# Where does the Shockley current law of a depletion-mode Ga₂O₃ MESFET come from?

## Question

I am modelling a depletion-mode MESFET with a Ni Schottky gate on a Si-implanted β-Ga₂O₃ channel, doped to 3 × 10¹⁷ cm⁻³, on an insulating substrate. For a uniform channel of doping $N$, thickness $a$, width $W$ and gate length $L$, the drain current is supposed to be

$$I=G_0\left[V_D-\frac23\,\frac{(V_D+V_{bi}-V_G)^{3/2}-(V_{bi}-V_G)^{3/2}}{V_p^{1/2}}\right],$$

with $G_0=q\mu NaW/L$ and $V_p=qNa^2/(2\varepsilon)$.

How is this derived, and where do the factor 2/3 and the power 3/2 come from? Is $V_p$ the gate voltage that turns the device off? The expression also passes through a maximum and then falls as $V_D$ rises, so over what range may I use it? I would like to see all the steps and a worked example.

## Answer

The channel is a resistor whose conducting thickness is set, at each point, by the depletion layer under the gate. We find that thickness from Poisson's equation, write Ohm's law for one cross-section, and integrate from source to drain.

### 1. Conventions and premises

Let $x$ run along the channel, from the source end of the gate at $x=0$ to the drain end at $x=L$. Let $y$ run downward, from the gate interface at $y=0$ to the substrate at $y=a$. Nothing varies across the width $W$. The elementary charge is $q>0$. The gate voltage $V_G$ and the drain voltage $V_D\ge0$ are measured from the source, and $I$ is counted positive when conventional current enters the drain.

The premises are these.

1. **Uniform layer.** The channel has a constant density $N$ of fully ionised donors, no other fixed charge, and a scalar static permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Its electrons obey Boltzmann statistics at a uniform temperature $T$.
2. **Insulating substrate.** No current and no normal electric field cross the plane $y=a$.
3. **Ideal gate.** The Schottky barrier height $\Phi_B$ is independent of bias, and the gate draws no current.
4. **Depletion approximation.** The electron density is zero for $0<y<h(x)$ and equals $N$ for $h(x)<y<a$. This defines the depletion depth $h(x)$.
5. **Gradual channel.** In Poisson's equation $\partial^2\psi/\partial x^2$ is dropped, where $\psi$ is the electrostatic potential, and the current is taken to flow along $x$.
6. **Constant mobility.** The electron drift speed is $\mu$ times the field strength, with $\mu$ independent of field and position.
7. **Steady state without series resistance.** No carriers are generated or recombine, and the whole of $V_D$ falls between $x=0$ and $x=L$.

### 2. The potential at the gate

Put $\psi=0$ in the neutral channel at the source, and measure electron energies from the source Fermi level. With $N_c$ the effective density of states of the conduction band, Boltzmann statistics place the band edge there at

$$\Delta=k_BT\ln\frac{N_c}{N}.$$

An electron has potential energy $-q\psi$, so elsewhere the band edge is $E_c=\Delta-q\psi$.

The Fermi level of the gate metal lies at $-qV_G$. By premise 3, the band edge at the interface lies $\Phi_B$ above it, so $\Delta-q\psi(x,0)=\Phi_B-qV_G$. Solving for the potential gives

$$\psi(x,0)=V_G-V_{bi},\qquad V_{bi}=\frac{\Phi_B-\Delta}{q}. \tag{1}$$

This defines the built-in voltage $V_{bi}$. The boundary value (1) is the same at every $x$ because the metal is an equipotential.

### 3. The depletion depth

In the neutral part of the layer, premises 4 and 5 give $\partial^2\psi/\partial y^2=0$. The normal field vanishes at $y=a$ by premise 2, so it vanishes throughout the neutral part. The potential there is therefore independent of $y$. Call it $V(x)$; by premise 7, $V(0)=0$ and $V(L)=V_D$.

In the depleted part the charge density is $+qN$, and Poisson's equation reads

$$\frac{\partial^2\psi}{\partial y^2}=-\frac{qN}{\varepsilon}.$$

There is no sheet charge at $y=h$, so the potential and its normal derivative are continuous there: $\psi=V(x)$ and $\partial\psi/\partial y=0$. Integrating twice from that edge gives

$$\frac{\partial\psi}{\partial y}=\frac{qN}{\varepsilon}(h-y),\qquad \psi=V(x)-\frac{qN}{2\varepsilon}(h-y)^2. \tag{2}$$

Setting $y=0$ and using (1), we obtain

$$\frac{qN}{2\varepsilon}h^2=V(x)+V_{bi}-V_G. \tag{3}$$

The right-hand side is the total potential drop across the depletion layer. The drop that depletes the whole thickness, $h=a$, is the pinch-off voltage

$$V_p=\frac{qNa^2}{2\varepsilon}.$$

Dividing (3) by $V_p$ gives the depleted fraction of the layer:

$$\eta(x)\equiv\frac{h(x)}{a}=\sqrt{\frac{V(x)+V_{bi}-V_G}{V_p}}. \tag{4}$$

Its values at the source and drain ends are

$$\eta_S=\sqrt{\frac{V_{bi}-V_G}{V_p}},\qquad \eta_D=\sqrt{\frac{V_D+V_{bi}-V_G}{V_p}}.$$

The channel is closed at the source when $\eta_S=1$, which happens at the threshold voltage

$$V_T=V_{bi}-V_p. \tag{5}$$

So the gate voltage that turns the device off is $V_T$, whereas $V_p$ is a positive potential drop that includes the built-in part. The device is of depletion mode, meaning open at $V_G=0$, when $V_p>V_{bi}$.

### 4. The current through one cross-section

The electron density in the conducting part is the constant $N$, so there is no diffusion current. The drift current density is $J_x=-q\mu N\,dV/dx$. It points from drain to source and fills the area $W(a-h)$. With our sign convention for $I$,

$$I=q\mu NW\,(a-h)\,\frac{dV}{dx}=G_0L\,(1-\eta)\,\frac{dV}{dx}, \tag{6}$$

where

$$G_0=\frac{q\mu NaW}{L}$$

is the conductance the layer would have with no depletion at all.

No current leaves through the gate or the substrate, and no charge accumulates or recombines (premises 2, 3 and 7). Charge conservation then makes $I$ independent of $x$.

### 5. Integration along the channel

Integrate (6) from $x=0$ to $x=L$. The left side gives $IL$, since $I$ is constant. On the right, (4) expresses $\eta$ through $V$, so we can change the variable of integration from $x$ to $V$ without knowing $V(x)$:

$$I=G_0\int_0^{V_D}\left[1-\sqrt{\frac{V+V_{bi}-V_G}{V_p}}\right]dV.$$

The first term integrates to $V_D$. In the second, substitute $U=V+V_{bi}-V_G$ and use $\int U^{1/2}\,dU=\tfrac23U^{3/2}$, with $U$ running from $V_{bi}-V_G$ to $V_D+V_{bi}-V_G$. The result is Shockley's law:

$$\boxed{I=G_0\left[V_D-\frac23\,\frac{(V_D+V_{bi}-V_G)^{3/2}-(V_{bi}-V_G)^{3/2}}{V_p^{1/2}}\right]} \tag{7}$$

Both the 2/3 and the power 3/2 come from integrating the square root in (4), which in turn comes from the parabolic potential of a uniform space charge.

Since $V_D=V_p(\eta_D^2-\eta_S^2)$, the law can also be written

$$I=G_0V_p\,[F(\eta_D)-F(\eta_S)],\qquad F(\eta)=\eta^2-\tfrac23\eta^3. \tag{8}$$

For $V_D>0$, stopping the integration at an intermediate point gives the shape of the depletion edge:

$$\frac{x}{L}=\frac{F(\eta)-F(\eta_S)}{F(\eta_D)-F(\eta_S)}.$$

The derivative $F'=2\eta(1-\eta)$ is positive for $0<\eta<1$. Each $x$ therefore has a single $\eta$, and the depletion layer deepens steadily from source to drain.

### 6. Range of validity and pinch-off

The derivation needs a depletion layer at the source, $\eta_S>0$, and an open channel up to the drain, $\eta_D<1$. Under premises 1–7, equation (7) thus holds for

$$V_T<V_G<V_{bi},\qquad 0\le V_D<V_{D,\mathrm{sat}}=V_G-V_T. \tag{9}$$

Differentiating (7) gives the output conductance and the transconductance:

$$g_d=\frac{\partial I}{\partial V_D}=G_0(1-\eta_D),\qquad g_m=\frac{\partial I}{\partial V_G}=G_0(\eta_D-\eta_S). \tag{10}$$

As $V_D\to0$ we have $\eta_D\to\eta_S$, and the device is a resistor of conductance $G_0(1-\eta_S)$. As $V_D$ rises, $g_d$ falls, and it reaches zero at $\eta_D=1$. The maximum you noticed is therefore the pinch-off point $V_D=V_{D,\mathrm{sat}}$. The falling branch beyond it has $\eta_D>1$, a negative conducting thickness, and is no solution of the problem.

The limiting current at pinch-off follows from (8) with $F(1)=1/3$:

$$I_{\mathrm{sat}}=\frac{G_0V_p}{3}\left(1-3\eta_S^2+2\eta_S^3\right)=\frac{G_0V_p}{3}(1-\eta_S)^2(1+2\eta_S). \tag{11}$$

To find its behaviour near threshold, put $s=(V_G-V_T)/V_p$, so that $\eta_S^2=1-s$. The binomial series for $(1-s)^{3/2}$ turns (11) into

$$I_{\mathrm{sat}}=G_0V_p\left(\frac{s^2}{4}+\frac{s^3}{24}+\dots\right).$$

After inserting $G_0$ and $V_p$, the leading term is the square law $\mu\varepsilon W(V_G-V_T)^2/(2aL)$.

### 7. The size of the dropped term

We can test premise 5 by evaluating $\partial^2\psi/\partial x^2$ on the solution and comparing it with $qN/\varepsilon$. Define the reduced current $j=I/(G_0V_p)$. Equation (4) gives $dV=2V_p\,\eta\,d\eta$, so (6) becomes

$$\eta'=\frac{j}{2L\,\eta(1-\eta)},\qquad\text{and hence}\qquad \eta''=\left(\frac{j}{2L}\right)^2\frac{2\eta-1}{\eta^3(1-\eta)^3},$$

where primes on $\eta$ and $h$ denote $d/dx$.

In the depleted part, (2) and (3) combine to $\psi=V_G-V_{bi}+(qN/\varepsilon)(hy-y^2/2)$. The dropped term, in units of $qN/\varepsilon$, is then $yh''$. Its magnitude is largest at $y=h$, where

$$hh''=\left(\frac{aj}{2L}\right)^2\frac{2\eta-1}{\eta^2(1-\eta)^3}.$$

In the neutral part $\psi=V(x)$, and by (3) the dropped term in the same units is

$$\left(\frac{h^2}{2}\right)''=\left(\frac{aj}{2L}\right)^2\frac{\eta}{\eta^2(1-\eta)^3}.$$

Since $|2\eta-1|<1$ and $\eta<1$, both are bounded in magnitude by

$$\delta(\eta)=\left(\frac{aj}{2L}\right)^2\frac{1}{\eta^2(1-\eta)^3}. \tag{12}$$

The second derivative of $\ln\delta$ with respect to $\eta$ is $2/\eta^2+3/(1-\eta)^2>0$. The largest value along the channel, $\delta_{\max}$, therefore occurs at one of the two ends.

At fixed $\eta_S$ and $\eta_D$ the bound scales as $(a/L)^2$, so a long, thin channel makes the dropped term small. Both expressions for the dropped term diverge as $\eta\to1$, so premise 5 fails at the drain end as pinch-off is approached. Equation (11) is accordingly the limit of the model at the edge of the range (9).

### 8. Numerical illustration

Take the Si-implanted β-Ga₂O₃ channel with $N$ = 3 × 10¹⁷ cm⁻³ at $T$ = 300 K. Two compiled values enter:

- the static dielectric constant of Ga₂O₃ along the crystal direction $\mathbf a^*$, 10.2 (Gopalan 2020), which we take as the channel normal and use as the scalar $\varepsilon_r$;
- the work function of polycrystalline Ni, $\Phi_M$ = 5.02 eV (listed by Tran 2019).

The remaining parameters are assumed, so the results belong to this model device:

- a box-shaped implant profile of thickness $a$ = 200 nm;
- a gate of length $L$ = 10 µm and width $W$ = 100 µm;
- a mobility $\mu$ = 100 cm²/(V s);
- an effective density of states $N_c$ = 4 × 10¹⁸ cm⁻³;
- an electron affinity $\chi$ = 4.0 eV, with the barrier assumed to follow the Schottky–Mott rule $\Phi_B=\Phi_M-\chi$.

These give $\Phi_B$ = 1.02 eV and $\Delta$ = 0.067 eV, so $V_{bi}$ = 0.953 V by (1). The two scales of the current law are $V_p$ = 10.64 V and $G_0$ = 0.961 mS. The threshold (5) is $V_T$ = −9.69 V. It is negative, so the model device is of depletion mode.

Now set $V_G=0$. The depletion depth at the source is 59.8 nm, or $\eta_S$ = 0.299, and the conductance at small drain voltage is 0.674 mS. Pinch-off is reached at $V_{D,\mathrm{sat}}$ = 9.69 V, where (11) gives $I_{\mathrm{sat}}$ = 2.68 mA, or 26.8 mA per millimetre of gate width. Equations (4), (7) and (12) give the output curve below, shown beside the current of a resistor with the initial conductance.

| $V_D$ (V) | $\eta_D$ | $I$ (mA) | $G_0(1-\eta_S)V_D$ (mA) | $\delta_{\max}$ |
|---|---|---|---|---|
| 1 | 0.428 | 0.608 | 0.674 | 1.1 × 10⁻⁵ |
| 3 | 0.609 | 1.52 | 2.02 | 1.0 × 10⁻⁴ |
| 5 | 0.748 | 2.14 | 3.37 | 4.9 × 10⁻⁴ |
| 7 | 0.864 | 2.51 | 4.72 | 0.0032 |
| 9 | 0.967 | 2.67 | 6.06 | 0.20 |

The current falls progressively below the resistor line as the drain end narrows. At $V_D$ = 7 V it has reached 93.6 % of $I_{\mathrm{sat}}$, while the dropped term is still below one hundredth of $qN/\varepsilon$ along the whole channel. At $V_D$ = 9 V the current is 99.6 % of $I_{\mathrm{sat}}$, the conducting layer at the drain has thinned to 6.6 nm, and the bound on the dropped term exceeds one tenth.

Over what range of drain voltage does equation (7) describe this device? The plot shows it at $V_G$ = 0 V: the current starts along the resistor line $G_0(1-\eta_S)V_D$, bends below it, and reaches its maximum $I_{\mathrm{sat}}$ = 2.68 mA at pinch-off, $V_{D,\mathrm{sat}}$ = 9.69 V. Only the part to the left of the pinch-off line may be used, since the falling branch to its right has $\eta_D>1$ and is no solution of the problem.

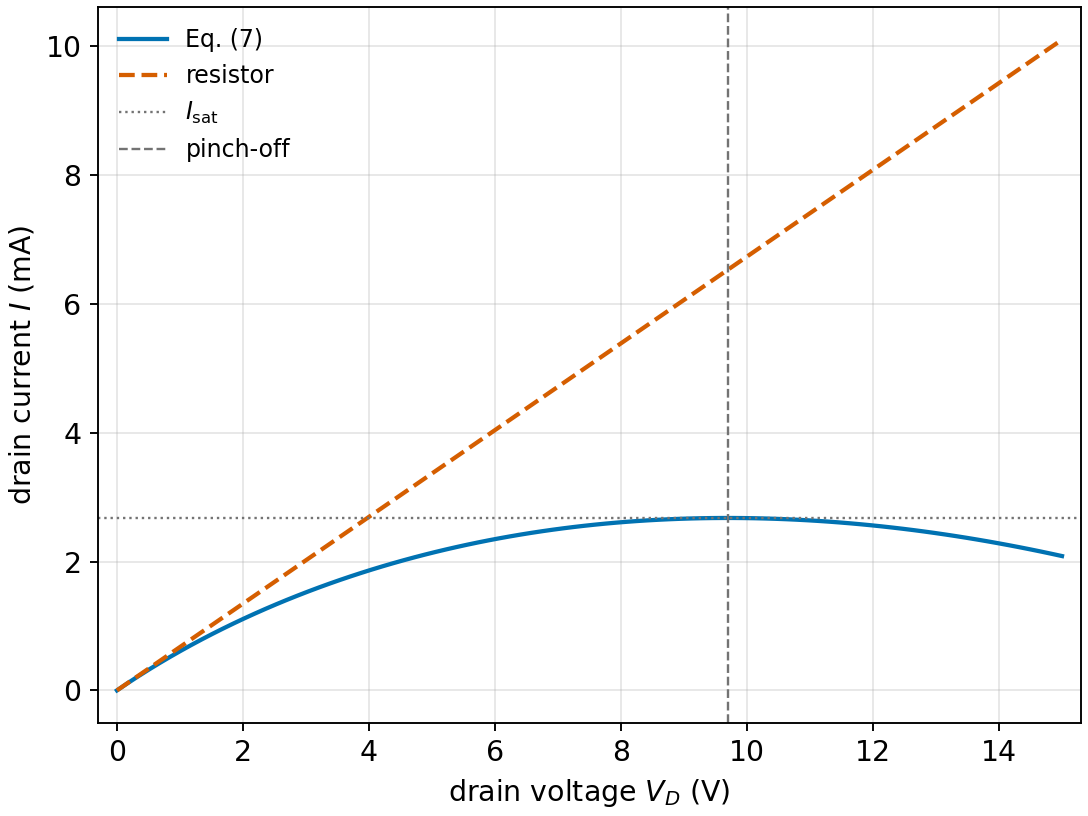

